\section*{Question: how does an anti-spring gravimeter soften near its zero-stiffness load?}

I am modelling a fused-silica geometric anti-spring that carries a milligram proof mass. A vertical spring holds the weight, and two compressed springs at the sides push the mass away from the horizontal. I have tuned the springs so that the slope of the force curve vanishes at one height. Near that height I write
\begin{equation*}
F(y)=mg_0+k_3y^3 .
\end{equation*}
If gravity differs from $g_0$ by a small $\delta g$, what is the resonance frequency $\omega_0$, and how far does the mass move per unit change of gravity? My formula for the sensitivity diverges at $\delta g=0$. Does a finite change of gravity then give an infinite displacement? And how closely must the springs be matched for the cubic law to apply?

\section*{Answer}

The frequency goes to zero as the cube root of the gravity offset:
\begin{equation}
\omega_0^2=3\left(\frac{k_3}{m}\right)^{1/3}|\delta g|^{2/3},
\qquad
\frac{dy_0}{dg}=\frac{1}{\omega_0^2}\propto|\delta g|^{-2/3}.
\label{main}
\end{equation}
Here $y_0$ is the equilibrium position. The divergence belongs to the local slope $dy_0/dg$, and every finite change of gravity gives a finite displacement. I first derive your force law from the geometry, which fixes $k_3$, and then derive \eqref{main}, its corrections and the matching condition.

\subsection*{1. Premises and sign conventions}

\begin{itemize}
\item The proof mass $m$ is a point mass that moves along a vertical line. Its coordinate $y$ is positive downward, and $y=0$ is the height at which the side springs are horizontal.
\item The frame is at rest and gravity $g$ is uniform over the range of motion.
\item The flexures are replaced by massless springs that obey Hooke's law. The vertical spring has stiffness $k_v$ and is stretched by $d$ when $y=0$.
\item Each of the two side springs has stiffness $k_s$ and natural length $L_0$. It runs straight from the mass to an anchor at horizontal distance $a<L_0$, and its pivots exert no torque. The anchors lie on opposite sides, at the height $y=0$.
\item Damping is left out, so $\omega_0$ is the undamped angular frequency.
\end{itemize}

I write $F(y)$ for the upward force of all springs on the mass. Newton's second law, with downward positive, is then
\begin{equation}
m\ddot y=mg-F(y).
\label{newton}
\end{equation}

\subsection*{2. The force of the geometric anti-spring}

At position $y$ each side spring has length $\ell=\sqrt{a^2+y^2}$. The elastic energy is
\begin{equation}
U(y)=\tfrac12k_v(d+y)^2+k_s(\ell-L_0)^2 ,
\end{equation}
where the second term counts two springs with energy $\tfrac12k_s(\ell-L_0)^2$ each. The horizontal forces of the two side springs cancel by symmetry. The upward force is $F=dU/dy$, and with $d\ell/dy=y/\ell$ this gives
\begin{equation}
F(y)=k_vd+(k_v+2k_s)y-\frac{2k_sL_0\,y}{\sqrt{a^2+y^2}} .
\label{force}
\end{equation}
The slope at $y=0$ is
\begin{equation}
k_1\equiv F'(0)=k_v-2k_s\left(\frac{L_0}{a}-1\right).
\label{k1}
\end{equation}
The second term is the anti-spring. It is negative because $L_0>a$: the side springs are compressed, and once the mass leaves the horizontal they push it further away.

The critical tuning is $k_1=0$, or
\begin{equation}
k_v=2k_s\left(\frac{L_0}{a}-1\right).
\label{tuning}
\end{equation}
The load at the inflection defines $g_0$ through $mg_0=k_vd$. Inserting both relations in \eqref{force} leaves
\begin{equation}
F(y)=mg_0+\frac{2k_sL_0}{a}\,y\left[1-\frac{1}{\sqrt{1+u^2}}\right],
\qquad u=\frac{y}{a}.
\label{critical}
\end{equation}

\subsection*{3. Why the first surviving term is cubic}

The added force in \eqref{critical} is odd in $y$, so it has no quadratic term, and the tuning has removed the linear one. Taylor's theorem with the Lagrange remainder, applied to $(1+s)^{-1/2}$ with $s=u^2\ge0$, gives
\begin{equation}
\frac{s}{2}-\frac{3s^2}{8}\;\le\;1-\frac{1}{\sqrt{1+s}}\;\le\;\frac{s}{2}.
\end{equation}
The leading term turns \eqref{critical} into
\begin{equation}
F(y)=mg_0+k_3y^3,
\qquad
k_3=\frac{k_sL_0}{a^3}.
\label{cubic}
\end{equation}
The bounds also show that this replacement changes the added force by a fraction of at most $\tfrac34u^2$. The cubic law therefore rests on the premise $|y|\ll a$. The coefficient $k_3$ is positive and has the unit N/m$^3$.

\subsection*{4. Equilibrium under a gravity offset}

Let gravity be $g=g_0+\delta g$. At rest, \eqref{newton} requires $F(y_0)=mg$. With \eqref{cubic} the terms $mg_0$ cancel:
\begin{equation}
k_3y_0^3=m\,\delta g .
\label{balance}
\end{equation}
Since $y^3$ increases strictly with $y$, there is one real solution,
\begin{equation}
y_0=\operatorname{sgn}(\delta g)\left(\frac{m|\delta g|}{k_3}\right)^{1/3}.
\label{y0}
\end{equation}
The mass sinks below the inflection for $\delta g>0$ and rises above it for $\delta g<0$.

\subsection*{5. Stiffness and resonance frequency}

Put $y=y_0+\eta$ in \eqref{newton} and expand the cube:
\begin{equation}
m\ddot\eta=-3k_3y_0^2\,\eta-3k_3y_0\,\eta^2-k_3\eta^3 .
\label{eta}
\end{equation}
The constant terms have cancelled by \eqref{balance}. Relative to the linear term, the quadratic term has size $|\eta/y_0|$ and the cubic term has size $\eta^2/(3y_0^2)$. For $|\eta|\ll|y_0|$ the motion is therefore harmonic to leading order, with stiffness
\begin{equation}
k_0=3k_3y_0^2=3k_3^{1/3}\left(m|\delta g|\right)^{2/3},
\label{k0}
\end{equation}
where \eqref{y0} was inserted. Dividing by $m$ leaves $m^{2/3}/m=m^{-1/3}$, so
\begin{equation}
\omega_0^2=\frac{k_0}{m}=3\left(\frac{k_3}{m}\right)^{1/3}|\delta g|^{2/3}.
\label{omega}
\end{equation}
This is the first half of \eqref{main}. The units agree: $(k_3/m)^{1/3}$ has the unit m$^{-2/3}$\,s$^{-2/3}$ and $|\delta g|^{2/3}$ has the unit m$^{2/3}$\,s$^{-4/3}$, so their product has the unit s$^{-2}$.

Two scaling statements follow. The frequency itself obeys $\omega_0\propto|\delta g|^{1/3}$, so an offset eight times smaller halves it. The law is also even in $\delta g$: the resonator softens as the load approaches $mg_0$ from either side.

\subsection*{6. Displacement sensitivity, local and finite}

Differentiate the balance \eqref{balance} with respect to $g$ at fixed $g_0$:
\begin{equation}
3k_3y_0^2\,\frac{dy_0}{dg}=m
\quad\Longrightarrow\quad
\frac{dy_0}{dg}=\frac{m}{k_0}=\frac{1}{\omega_0^2}
=\frac13\left(\frac{m}{k_3}\right)^{1/3}|\delta g|^{-2/3}.
\label{sens}
\end{equation}
This is the static sensitivity, because it compares two positions of rest. It diverges as $\delta g\to0$.

Now take a finite step that starts at the critical load and ends at $g_0+\delta g$. By \eqref{y0} the mass travels the finite distance $|y_0|$. The mean sensitivity over that step is
\begin{equation}
\frac{|y_0|}{|\delta g|}=\left(\frac{m}{k_3}\right)^{1/3}|\delta g|^{-2/3}=\frac{3}{\omega_0^2},
\end{equation}
three times the local sensitivity at the end point. In other words, the singularity $|\delta g|^{-2/3}$ is integrable, and its integral is the cube-root displacement.

For a small extra change $\Delta$ on top of an offset $\delta g$, \eqref{y0} gives
\begin{equation}
y_0(\delta g+\Delta)-y_0(\delta g)
=\frac{\Delta}{\omega_0^2}\left[1-\frac{\Delta}{3\,\delta g}+\dots\right].
\label{nonlin}
\end{equation}
The linear reading $\Delta/\omega_0^2$ thus requires $|\Delta|\ll|\delta g|$. A smaller offset buys sensitivity and narrows the linear range.

\subsection*{7. What happens at the critical load itself}

At $\delta g=0$ we have $y_0=0$, and the linear term in \eqref{eta} vanishes. The mass is still held, by the potential energy $\tfrac14k_3y^4$. For an oscillation of amplitude $A$, energy conservation gives
\begin{equation}
\dot y^2=\frac{k_3}{2m}\left(A^4-y^4\right).
\end{equation}
The period is four times the travel time from $0$ to $A$. With $y=A\sin\theta$ and $A^4-y^4=A^4\cos^2\theta\,(1+\sin^2\theta)$ it becomes
\begin{equation}
T=\frac4A\sqrt{\frac{2m}{k_3}}\;J,
\qquad
J=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+\sin^2\theta}}
=\frac{\Gamma(1/4)^2}{4\sqrt{2\pi}} .
\end{equation}
The value of $J$ is 1.311. The frequency $2\pi/T$ is proportional to the amplitude and vanishes with it, which agrees with $\omega_0\to0$ in \eqref{omega}.

\subsection*{8. Imperfect matching of the springs}

Suppose that the tuning \eqref{tuning} is missed and a small slope $k_1$ remains. Keep $\delta g$ as the offset from the load at the inflection. The equilibrium position $y$ and the local stiffness $k$ are then related by
\begin{equation}
k_1y+k_3y^3=m\,\delta g,
\qquad
k=k_1+3k_3y^2 .
\end{equation}
The second relation gives $k-k_1=3k_3y^2$ and $k+2k_1=3(k_1+k_3y^2)$. Multiply the first by the square of the second and use the force balance:
\begin{equation}
(k-k_1)(k+2k_1)^2=27\,k_3\,m^2\,\delta g^2=k_0^3 .
\label{mismatch}
\end{equation}
The last equality is the cube of \eqref{k0}. This one equation contains three results.

\emph{Far from the inflection.} For $|k_1|\ll k_0$, set $k=k_0+\epsilon$ and keep first order. The left side is $k_0^3+3k_0^2\epsilon+3k_0^2k_1$, so
\begin{equation}
k\simeq k_0-k_1 .
\label{first}
\end{equation}
A positive residual slope \emph{lowers} the stiffness at a fixed offset. The reason is that the extra spring lets the mass sink less far. The cubic term thereby loses $2k_1$ of stiffness, while the residual slope adds back $k_1$.

\emph{At the inflection, with $k_1>0$.} Here $y=0$ and $k=k_1$. Since $k=k_1+3k_3y^2\ge k_1$, the sensitivity $m/k$ reaches its maximum $m/k_1$ there. The residual slope cuts off the divergence.

\emph{At the inflection, with $k_1<0$.} The position $y=0$ is now unstable. An equilibrium on the outer branch loses its stability where $k=0$, and \eqref{mismatch} then gives
\begin{equation}
m|\delta g|=\sqrt{\frac{4|k_1|^3}{27k_3}} .
\end{equation}
If the offset falls below this value on the way towards the inflection, the mass remains in a stable position until the load has changed sign and reached the same magnitude on the other side. There it snaps across.

The matching condition for \eqref{omega} is therefore $|k_1|\ll k_0$, with $k_0$ taken at the working offset.

\subsection*{9. The next geometric correction}

The critical force \eqref{critical} also gives the first correction to \eqref{omega} at fixed $\delta g$. Let $u_0=|y_0|/a$ with $y_0$ from \eqref{y0}, and let $u$ now be the magnitude of the scaled displacement. Since $2k_sL_0/a=2k_3a^2$, the balance reads
\begin{equation}
2u\left[1-(1+u^2)^{-1/2}\right]=u_0^3
\quad\Longrightarrow\quad
u=u_0\left(1+\tfrac14u_0^2+\dots\right).
\label{balfull}
\end{equation}
The derivative of \eqref{critical} is
\begin{equation}
F'(y)=2k_3a^2\left[1-(1+u^2)^{-3/2}\right]
=3k_3a^2u^2\left(1-\tfrac54u^2+\dots\right).
\label{kfull}
\end{equation}
Inserting $u$ from \eqref{balfull} adds $\tfrac12u_0^2$ to the bracket, and the sum of the corrections is
\begin{equation}
\frac{F'(y)}{m}=\omega_0^2\left(1-\tfrac34u_0^2+\dots\right).
\label{corr}
\end{equation}

\subsection*{10. Numbers for a milligram mass}

Take a model of the fused-silica device with a mass of 1 mg and an inflection load that corresponds to $g_0=$ 9.8 m/s$^2$. The material enters through the springs, whose data are assumed: $k_s=$ 5 N/m, $L_0=$ 1.01 mm and $a=$ 1 mm. All results below belong to this model.

\textbf{Tuning.} Equation \eqref{tuning} asks for $k_v=$ 0.100 N/m. The vertical spring is then stretched by $d=mg_0/k_v=$ 98 $\mu$m at the inflection.

\textbf{Working point.} Let gravity exceed the critical value by $\delta g=$ 10 $\mu$m/s$^2$. Equations \eqref{cubic}, \eqref{y0}, \eqref{k0} and \eqref{omega} give
\begin{itemize}
\item a displacement $y_0=$ 1.26 $\mu$m,
\item a stiffness $k_0=$ 23.9 $\mu$N/m,
\item a squared angular frequency $\omega_0^2=$ 23.9 s$^{-2}$,
\item a frequency $\omega_0/2\pi=$ 0.778 Hz.
\end{itemize}

\textbf{Sensitivity.} The local sensitivity is $1/\omega_0^2=$ 0.0419 s$^2$. A further change of gravity by 10 nm/s$^2$ moves the mass by 0.419 nm. The vertical spring by itself would have the sensitivity $m/k_v$, which is smaller by the factor $k_v/k_0=$ 4190.

\textbf{Checks of the premises.} By \eqref{corr} the geometric correction lowers $\omega_0^2$ by 1.18 parts per million. By \eqref{nonlin} the nonlinearity of the step just computed is 333 parts per million.

\textbf{Matching.} Now let $k_v$ be too stiff by an assumed 10 parts per million, so that $k_1=$ 1 $\mu$N/m. Solving \eqref{mismatch} at the same $\delta g$ gives $k/k_0=$ 0.9599 and a frequency of 0.762 Hz. The frequency has gone down, as \eqref{first} predicts for a positive residual slope.

The comparison at the same $\delta g$ requires the stretch $d$ to be readjusted. With $d$ left alone, the inflection load $k_vd$ grows by the same fraction as $k_v$, and $g_0$ shifts by 98 $\mu$m/s$^2$. That is more than the whole working offset. In this model the mismatch therefore acts more strongly through the preload than through the residual slope: it changes the stiffness by a few per cent at fixed offset, but without readjustment it carries the working point to the other side of the inflection.

At exact tuning the curve is flat only at the inflection, and every finite offset still belongs to a finite displacement. A vertical spring that is too stiff by 50 parts per million keeps the slope positive throughout, while one that is too soft by the same fraction gives a falling, unstable stretch between two turning points, where the mass snaps across. Plotted is the offset $\delta g$ that holds the mass at rest at $y$, so the slope is $k/m$; the mass and the side springs are those of the model, and $d$ is readjusted to keep $g_0$ fixed.

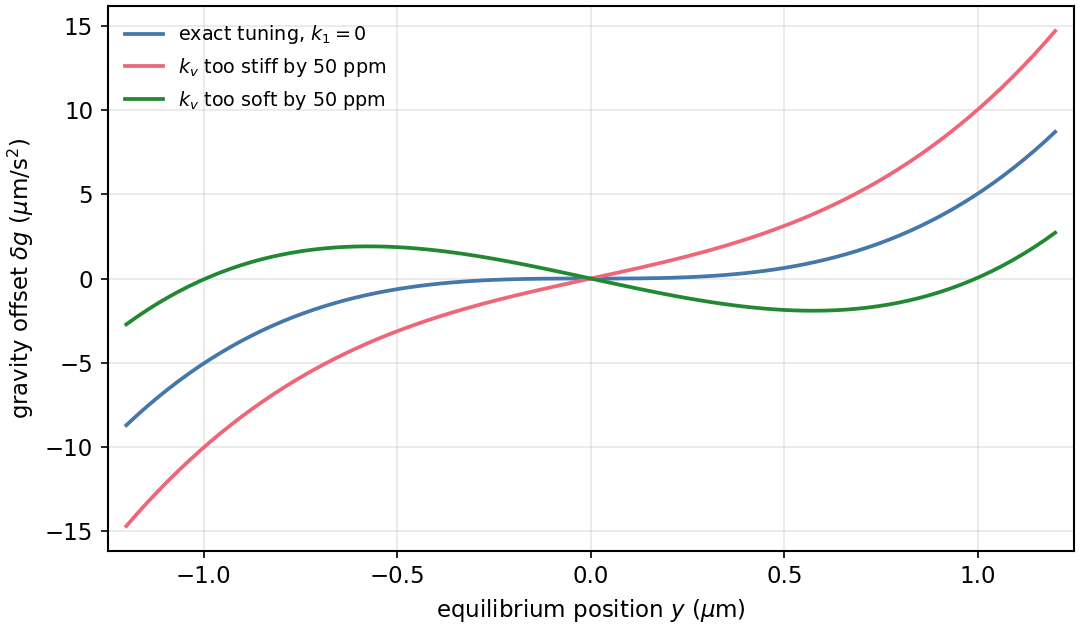

